# Refractive index decrement and critical angle from electron density

**Conventions.** SI units. Fields vary as $e^{-i\omega t}$; the vacuum wavenumber is $k=\omega/c=2\pi/\lambda$. The grazing angle $\theta$ is measured from the surface. The electron has charge $-e$ and mass $m$, and
$$r_e=\frac{e^2}{4\pi\varepsilon_0 mc^2}.$$

**Premises.** Electrons are non-relativistic, undamped oscillators, so absorption is left out and the index $n=1-\delta$ is real. The film is homogeneous on average, with a plane, sharp surface to vacuum. Results are taken to leading order in $|\delta|\ll1$.

**Goal.** For electrons that respond as free ones, with number density $n_e$,
$$\delta=\frac{r_e\lambda^2n_e}{2\pi},\qquad \theta_c=\lambda\sqrt{\frac{r_en_e}{\pi}} .$$
For bound electrons, $n_e$ gives way to an effective density, derived below.

## Problem 1. One bound electron

An electron with resonance frequency $\omega_j$ is driven by $E_0e^{-i\omega t}$. Find its forward scattered far field at distance $R$.

**Solution.** The equation of motion is
$$m(\ddot x+\omega_j^2x)=-eE_0e^{-i\omega t}.$$
Insert $x=x_0e^{-i\omega t}$:
$$x_0=\frac{eE_0}{m(\omega^2-\omega_j^2)} .$$
The dipole amplitude is $p_0=-ex_0$. In the forward direction, which is perpendicular to the dipole, the radiated far field has amplitude
$$E_s=\frac{\omega^2p_0}{4\pi\varepsilon_0c^2}\frac{e^{ikR}}{R}
=-r_ef_j\,E_0\frac{e^{ikR}}{R},\qquad
f_j=\frac{\omega^2}{\omega^2-\omega_j^2}.$$

- For $\omega\gg\omega_j$: $f_j\to1$. The electron scatters as a free one, with amplitude $-r_e$.
- For $\omega<\omega_j$: $f_j<0$. The scattered wave has the opposite sign.

## Problem 2. A thin sheet of electrons

A plane wave $E_0e^{ikz}$, polarised along $x$, crosses a sheet at $z=0$ with $N$ equal electrons per area. Find the forward wave far behind the sheet, $kz\to\infty$.

**Solution.** *Position in depth.* An electron at depth $s$ receives the phase $ks$ and sends on the phase $k(z-s)$. The sum is $kz$ for each $s$. Depth within the sheet, or within an atom, therefore drops out of the forward wave.

*Position in the plane.* Split the areal density into lateral Fourier components. A component with lateral wavevector $\mathbf G$ radiates a wave with that lateral wavevector. The forward wave has $\mathbf G=0$, so it takes the mean density $N$.

*Sum over rings.* A ring of radius $\rho$ lies at distance $R=\sqrt{\rho^2+z^2}$ from the observer, so $\rho\,d\rho=R\,dR$. Averaged over the ring, the field component along $x$ carries the dipole factor
$$g=\tfrac12\left(1+\frac{z^2}{R^2}\right),$$
and the other components cancel. Hence
$$E_s=-r_ef_jNE_0\,2\pi\int_z^\infty g\,e^{ikR}\,dR .$$
Give the integrand a factor $e^{-\eta R}$ with $\eta\to0^+$, which removes the contribution of a distant rim. The path can then be turned into the upper half plane, $R=z+iu/k$:
$$\int_z^\infty g\,e^{ikR}dR=\frac{i}{k}e^{ikz}\int_0^\infty\tfrac12\left[1+\frac{1}{(1+iu/kz)^2}\right]e^{-u}\,du .$$
The bracket with its factor $\tfrac12$ has modulus at most 1 and tends to 1 for $kz\to\infty$. The last integral therefore tends to 1. With $2\pi/k=\lambda$,
$$E_s=-i\,r_ef_j\lambda N\,E_0e^{ikz}.$$
The scattered wave is a quarter period out of phase with the incident one. To first order in $N$, the sheet changes the phase of the transmitted wave and leaves its modulus unchanged.

## Problem 3. From sheets to a refractive index

Stack such sheets into a film with $n_j$ electrons of kind $j$ per volume. Find $\delta$ at normal incidence, with waves reflected between sheets left out.

**Solution.** A layer of thickness $ds$ has $N_j=n_j\,ds$. Write the field as $A(s)e^{iks}$. By Problem 2,
$$\frac{dA}{ds}=-i\,r_e\lambda\,n_{\rm eff}\,A,\qquad n_{\rm eff}=\sum_jn_jf_j .$$
Thus $A(s)=A(0)\,e^{-ir_e\lambda n_{\rm eff}s}$. In a medium of index $1-\delta$ the field is $e^{i(1-\delta)ks}$, so $A(s)=A(0)\,e^{-i\delta ks}$. Comparison gives $\delta k=r_e\lambda n_{\rm eff}$, or
$$\boxed{\delta=\frac{r_e\lambda^2n_{\rm eff}}{2\pi}}$$
For free electrons $n_{\rm eff}=n_e$.

**Check by another route.** A continuous free-electron gas has the polarisation $P=-n_ee^2E/(m\omega^2)$, hence
$$n^2=1-\frac{n_ee^2}{\varepsilon_0m\omega^2}.$$
To first order,
$$\delta=\frac{n_ee^2}{2\varepsilon_0m\omega^2}=\frac{n_ee^2\lambda^2}{8\pi^2\varepsilon_0mc^2}=\frac{r_e\lambda^2n_e}{2\pi}.$$
The two routes agree in sign and factor.

## Problem 4. When does an electron count as free?

How far above $\omega_j$ must $\omega$ lie for $f_j$ to exceed 1 by no more than a tolerance $\epsilon$?

**Solution.** For $\omega>\omega_j$,
$$f_j-1=\frac{\omega_j^2}{\omega^2-\omega_j^2}\le\epsilon
\quad\Longleftrightarrow\quad
\frac{\omega}{\omega_j}\ge\sqrt{1+\frac1\epsilon}.$$
For $\epsilon=$ 0.01 the frequency ratio must be at least 10.0.

The condition applies to each electron separately. A photon energy can lie above the resonances of the outer shells and below that of an inner shell. The inner electrons then enter $n_{\rm eff}$ with negative weight, and the plain electron density no longer fixes $\delta$.

## Problem 5. The critical angle

A wave in vacuum meets the film at grazing angle $\theta$. Find the angle $\theta_c$ below which no propagating wave enters the film, for $0<\delta\ll1$.

**Solution.** The wavevector component along the surface is conserved:
$$k\cos\theta=nk\cos\theta' .$$
A real $\theta'$ requires $\cos\theta\le n$. The limit is
$$\cos\theta_c=1-\delta .$$
With $1-\cos\theta_c=2\sin^2(\theta_c/2)$,
$$\theta_c=2\arcsin\sqrt{\delta/2}=\sqrt{2\delta}\left(1+\frac{\delta}{12}+\dots\right).$$
To leading order, with Problem 3,
$$\boxed{\theta_c=\sqrt{2\delta}=\lambda\sqrt{\frac{r_en_{\rm eff}}{\pi}}}$$
A critical angle on the vacuum side requires $n_{\rm eff}>0$. When all electrons respond as free ones, $n_{\rm eff}=n_e$ and the angle is proportional to $\lambda$.

## Problem 6. Below the critical angle

For a field polarised parallel to the surface, find the reflectivity at $0<\theta<\theta_c$. Then find the depth at which the intensity in the film has fallen by a factor $e$, in the limit $\theta\to0$.

**Solution.** The normal wavevector component in the film is
$$k_z'=k\sqrt{n^2-\cos^2\theta}=i\kappa,\qquad \kappa=k\sqrt{\cos^2\theta-n^2}>0 .$$
The Fresnel amplitude is
$$r=\frac{k\sin\theta-i\kappa}{k\sin\theta+i\kappa}.$$
Numerator and denominator are complex conjugates, so $|r|^2=1$: reflection is total.

The intensity in the film falls as $e^{-2\kappa s}$. For $\theta\to0$,
$$2\kappa\to2k\sqrt{1-n^2}=2k\sin\theta_c\equiv q_c .$$
The depth sought is $1/q_c$, where $q_c$ is the momentum transfer (divided by $\hbar$) of specular reflection at the critical angle. To leading order in $\delta$,
$$q_c=2k\sqrt{2\delta}=4\sqrt{\pi r_en_{\rm eff}} .$$
For free electrons $q_c$ does not depend on the wavelength.

## Problem 7. Reading a density from the angle

A film has $n_a$ atoms per volume, and each contributes $Z_{\rm eff}=n_{\rm eff}/n_a$ effective electrons. Express $n_a$ through a measured $\theta_c$. How does a small angle error propagate? What follows if the full atomic number $Z$ is used in place of $Z_{\rm eff}$?

**Solution.** Invert Problem 5:
$$n_a=\frac{\pi\theta_c^2}{r_e\lambda^2Z_{\rm eff}} .$$
At fixed wavelength and fixed $Z_{\rm eff}$, the first-order error is
$$\frac{|\Delta n_a|}{n_a}=2\,\frac{|\Delta\theta_c|}{\theta_c}.$$
Using $Z$ instead yields the apparent density
$$n_a^{\rm app}=\frac{\pi\theta_c^2}{r_e\lambda^2Z}=n_a\frac{Z_{\rm eff}}{Z} .$$
Its relative deviation is $Z_{\rm eff}/Z-1$. Repeating the angle measurement does not remove it.

## Problem 8. Tungsten contact metal at 30 keV: free-electron count

Treat the contact metal as a model bcc film with atomic number $Z=$ 74 and an assumed cubic cell edge $a=$ 0.32 nm. Count all electrons as free. Find $\lambda$, $n_e$, $\delta$ and $\theta_c$.

**Solution.** The wavelength is
$$\lambda=\frac{hc}{E},$$
which gives 0.413 Å. A bcc cell holds two atoms, so
$$n_a=\frac{2}{a^3},\qquad n_e=Zn_a .$$
The electron density is 4.52 Å⁻³. The classical electron radius is $r_e=$ 2.82 × 10⁻⁵ Å. Therefore

- $\delta=r_e\lambda^2n_e/(2\pi)=$ 3.46 × 10⁻⁶;
- $\theta_c=\lambda\sqrt{r_en_e/\pi}=$ 2.63 mrad, or 0.151°.

These values presuppose $f_j=1$ for every electron. The last problem replaces that premise by a shell model.

## Problem 9. Tungsten contact metal at 30 keV: shell model

Keep the film of Problem 8. Give the two electrons of the K shell an assumed resonance energy $E_K=$ 70 keV and the eight electrons of the L shell an assumed $E_L=$ 11 keV. The other electrons are assumed free. Find $\theta_c$, the depth $1/q_c$, and the density error made by counting all $Z$ electrons as free.

**Solution.** *Shell weights.* With $E=\hbar\omega$,
$$f_K=\frac{E^2}{E^2-E_K^2},\qquad f_L=\frac{E^2}{E^2-E_L^2}.$$
The values are $f_K=$ −0.225 and $f_L=$ 1.16. The photon energy lies below the K resonance, so the K electrons reduce $\delta$. It lies above the L resonance, so each L electron counts for more than one free electron.

*Effective number.*
$$Z_{\rm eff}=2f_K+8f_L+(Z-2-8),\qquad n_{\rm eff}=Z_{\rm eff}n_a .$$

*Results.*

| Quantity | All electrons free | Shell model |
|---|---|---|
| Effective electrons per atom | 74 | 72.8 |
| $\delta$ | 3.46 × 10⁻⁶ | 3.40 × 10⁻⁶ |
| $\theta_c$ in mrad | 2.63 | 2.61 |

The shell model lowers the critical angle by 0.82 %. From Problem 6, the depth for $\theta\to0$ is
$$\frac1{q_c}=\frac{1}{4\sqrt{\pi r_en_{\rm eff}}},$$
which is 1.26 nm, with absorption left out.

*Density reading.* Suppose the shell-model angle is measured and interpreted with the full $Z$. By Problem 7, the atomic density comes out too low by 1.6 %. An angle error of 0.01 mrad alone changes the density by 0.77 %. In this model the counting error is the larger of the two.

$Z_{\rm eff}$, the effective number of electrons per atom, is plotted against photon energy between the two resonances, with $E_L=$ 11 keV, $E_K=$ 70 keV and $Z=$ 74 held fixed. It falls through the full $Z$ at 23.5 keV, where the L excess and the K deficit cancel. Counting all electrons as free thus makes the density come out too high below this energy and too low above it.

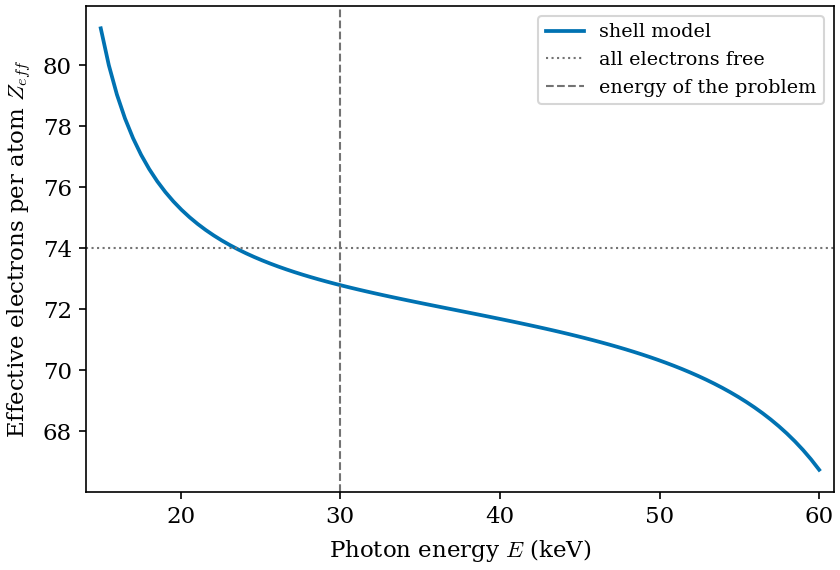

**Result for the model film.** At 30 keV,
$$\theta_c=\lambda\sqrt{\frac{r_en_aZ_{\rm eff}}{\pi}},$$
which equals 2.61 mrad, or 0.149°. The value rests on the assumed cell edge and shell energies.